# Disconnected is not unlinked: the quadruples in fourth order

## The model

**Lecturer:** Take $M$ distant model defects in a gate oxide. Each holds two electrons in an orbital $g$ and has one empty orbital $u$. "Distant" means that no term of the Hamiltonian links two defects. The reference determinant $|\Phi\rangle$ has every $g$ doubly filled. For defect $i$ the pair excitation is
$$P_i^\dagger=c^\dagger_{u\uparrow}c^\dagger_{u\downarrow}c_{g\downarrow}c_{g\uparrow}.$$
$H_0$ is a sum of orbital energies, with the energy of $\Phi$ set to zero, and exciting the pair costs $D_i>0$. The perturbation is $V=\sum_i v_i(P_i^\dagger+P_i)$ with real $v_i$.

**Student:** And the conventions of the expansion?

**Lecturer:** Rayleigh–Schrödinger theory with $\langle\Phi|\Psi\rangle=1$. Let $R=-\sum_{k\neq\Phi}|k\rangle\langle k|/E_k$, where $E_k$ is the $H_0$ energy of state $k$. Since $\langle\Phi|V|\Phi\rangle=0$, the first-order energy vanishes and
$$E_4=\underbrace{\langle\Phi|VRVRVRV|\Phi\rangle}_{Q}-E_2\langle\Psi_1|\Psi_1\rangle .$$
The last term is the renormalisation term. With $e_i=-v_i^2/D_i$ and $n_i=v_i^2/D_i^2$,
$$E_2=\sum_i e_i,\qquad \langle\Psi_1|\Psi_1\rangle=\sum_i n_i .$$
From one excited pair, $V$ leads back to $\Phi$, which $R$ removes, or on to two excited pairs. So $Q$ is the quadruple-excitation term.

## Wrong attempt

**Lecturer:** What follows is wrong. Give it line by line, so that we can find the fault.

**Student:**

1. The first-order function is $\Psi_1=\sum_i c_iP_i^\dagger|\Phi\rangle$ with $c_i=-v_i/D_i$.
2. The quadruple part of the second-order function is $\sum_{i<j}c_ic_jP_i^\dagger P_j^\dagger|\Phi\rangle$. Its amplitudes are products, so it is disconnected.
3. Disconnected terms are unlinked, and the linked-cluster theorem removes unlinked terms from the energy. So I set $Q=0$.
4. What remains is $E_4=-E_2\langle\Psi_1|\Psi_1\rangle$. For $M$ identical defects this is $M^2v^4/D^3$.

## The symptom

**Lecturer:** Compare $M=1$ with $M=2$.

**Student:** I get $v^4/D^3$ and $4v^4/D^3$. Perhaps the value for one defect is the bad one.

**Lecturer:** One defect is a two-state problem. Scale $V$ by $s$, and its lowest energy is
$$\frac D2-\sqrt{\frac{D^2}{4}+s^2v^2}=-\frac{s^2v^2}{D}+\frac{s^4v^4}{D^3}-\dots$$
So $v^4/D^3$ is right for one defect. For two, the Hamiltonian is a sum of two commuting parts, so the energies add at each power of $s$. The answer must be $2v^4/D^3$, and yours is twice that.

## The faulty line

**Student:** Lines 1 and 2 follow from the definitions, and line 4 follows from line 3. So you blame line 3. But a product is a product: why is "disconnected" not "unlinked"?

**Lecturer:** The words describe different objects. *Disconnected* describes a term of the wavefunction: its amplitude factorises, while its particle and hole lines are still open. *Unlinked* describes a term of the energy: all lines are contracted, and the result splits into separate closed factors. A disconnected product can be closed in either way.

**Student:** Show me one that closes into a linked term.

**Lecturer:** The derivation will produce it.

## The mended derivation

**Lecturer:** Start with two different defects, $i\neq j$. $V$ excites both in either order, then de-excites both. Suppose $i$ is de-excited first, so that $j$ is still excited before the last step. Adding the two orders of excitation gives
$$-v_i^2v_j^2\left[\frac1{D_i(D_i+D_j)}+\frac1{D_j(D_i+D_j)}\right]\frac1{D_j}=-\frac{v_i^2v_j^2}{D_iD_j^2}=e_in_j,$$
because
$$\frac1{a(a+b)}+\frac1{b(a+b)}=\frac1{ab}.$$
De-exciting $j$ first gives $e_jn_i$. Hence $Q=\sum_{i\neq j}e_in_j$.

**Student:** These contractions are unlinked, I grant that. But $E_2\langle\Psi_1|\Psi_1\rangle$ also contains $i=j$, and exclusion forbids exciting the same pair twice. The cancellation fails.

**Lecturer:** Exclusion says $(P_i^\dagger)^2=0$. Wick's theorem writes that zero as a sum of contractions, so keep them all, with the denominator $2D_i$ that the orbital energies assign to the forbidden state. In $P_iP_iP_i^\dagger P_i^\dagger$ each of the four spin orbitals has two quasiparticle creators and two annihilators. They can be matched in two ways, with opposite signs. The $2^4$ complete contractions therefore sum to $(1-1)^4=0$.

**Student:** Which of them are unlinked?

**Lecturer:** The two that match each $P_i$ as a whole with one $P_i^\dagger$. Both have sign $+1$, and together they give
$$-\frac{2v_i^4}{D_i\,(2D_i)\,D_i}=-\frac{v_i^4}{D_i^3}=e_in_i .$$
The other $2^4-2$ contractions tie all four operators together. They are linked, and they must sum to $-e_in_i$. There is your linked energy from a disconnected product. Now split $Q$:
$$Q=\underbrace{\sum_{i,j}e_in_j}_{\text{unlinked}}\;-\;\underbrace{\sum_i e_in_i}_{\text{from linked}} .$$
The unrestricted double sum is $+E_2\langle\Psi_1|\Psi_1\rangle$. It cancels the renormalisation term, which leaves
$$E_4=-\sum_i e_in_i=\sum_i\frac{v_i^4}{D_i^3}.$$
For $M$ identical defects this is $Mv^4/D^3$, linear in system size.

**Student:** Then I could repair my attempt by striking the renormalisation term as well.

**Lecturer:** That would give $E_4=0$, against $v^4/D^3$ for a single defect. Setting $Q=0$ discards the linked part together with the unlinked part. What cancels the renormalisation term is the unlinked part of $Q$, not $Q$ itself.

## The size of the error

**Student:** How much did line 3 cost for two defects?

**Lecturer:** Wrong minus right is $-Q$, which for $M$ identical defects is $M(M-1)v^4/D^3$. Take two identical defects with an assumed pair-excitation energy $D=$ 10 eV and an assumed coupling $v=$ 1 eV. Then $E_2=$ −200 meV, and the fourth order is:

| Quantity for the pair | Value (meV) |
|---|---|
| Wrong $E_4=-E_2\langle\Psi_1\vert\Psi_1\rangle$ | 4.00 |
| Right $E_4=2v^4/D^3$ | 2.00 |
| Error, wrong minus right | 2.00 |

**Student:** Can I check that without perturbation theory?

**Lecturer:** Diagonalise the pair's Hamiltonian in its four states: neither defect excited, either one, or both. The lowest energy lies 1.96 meV above $E_2$. That remainder contains all orders beyond the second, and it is closer to the right $E_4$ than to the wrong one.

The coupling $v$ is varied in the plot for two identical defects, with $D$ held at 10 eV; the curves are the exact remainder above $E_2$ and the two fourth-order results. At weak coupling the remainder follows the right $E_4$, and as $v$ grows it falls slightly below it, while the wrong $E_4$ rises twice as high as the right one.

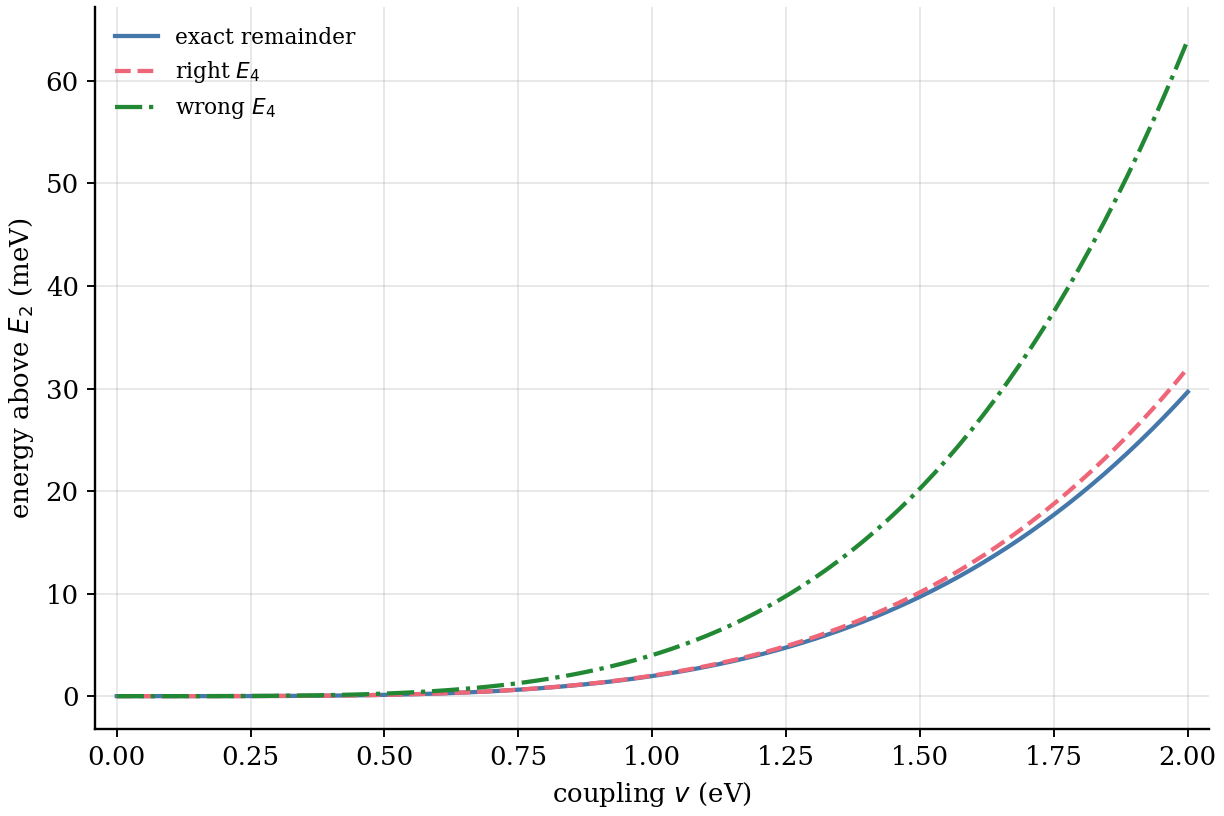

**Student:** And with more defects?

**Lecturer:** Your result divided by the right one is $M^2/M=M$. At $M=1$ the two agree, since one defect has no quadruple excitation. From $M=2$ on, the error per defect is $(M-1)v^4/D^3$, so it grows with the size of the system.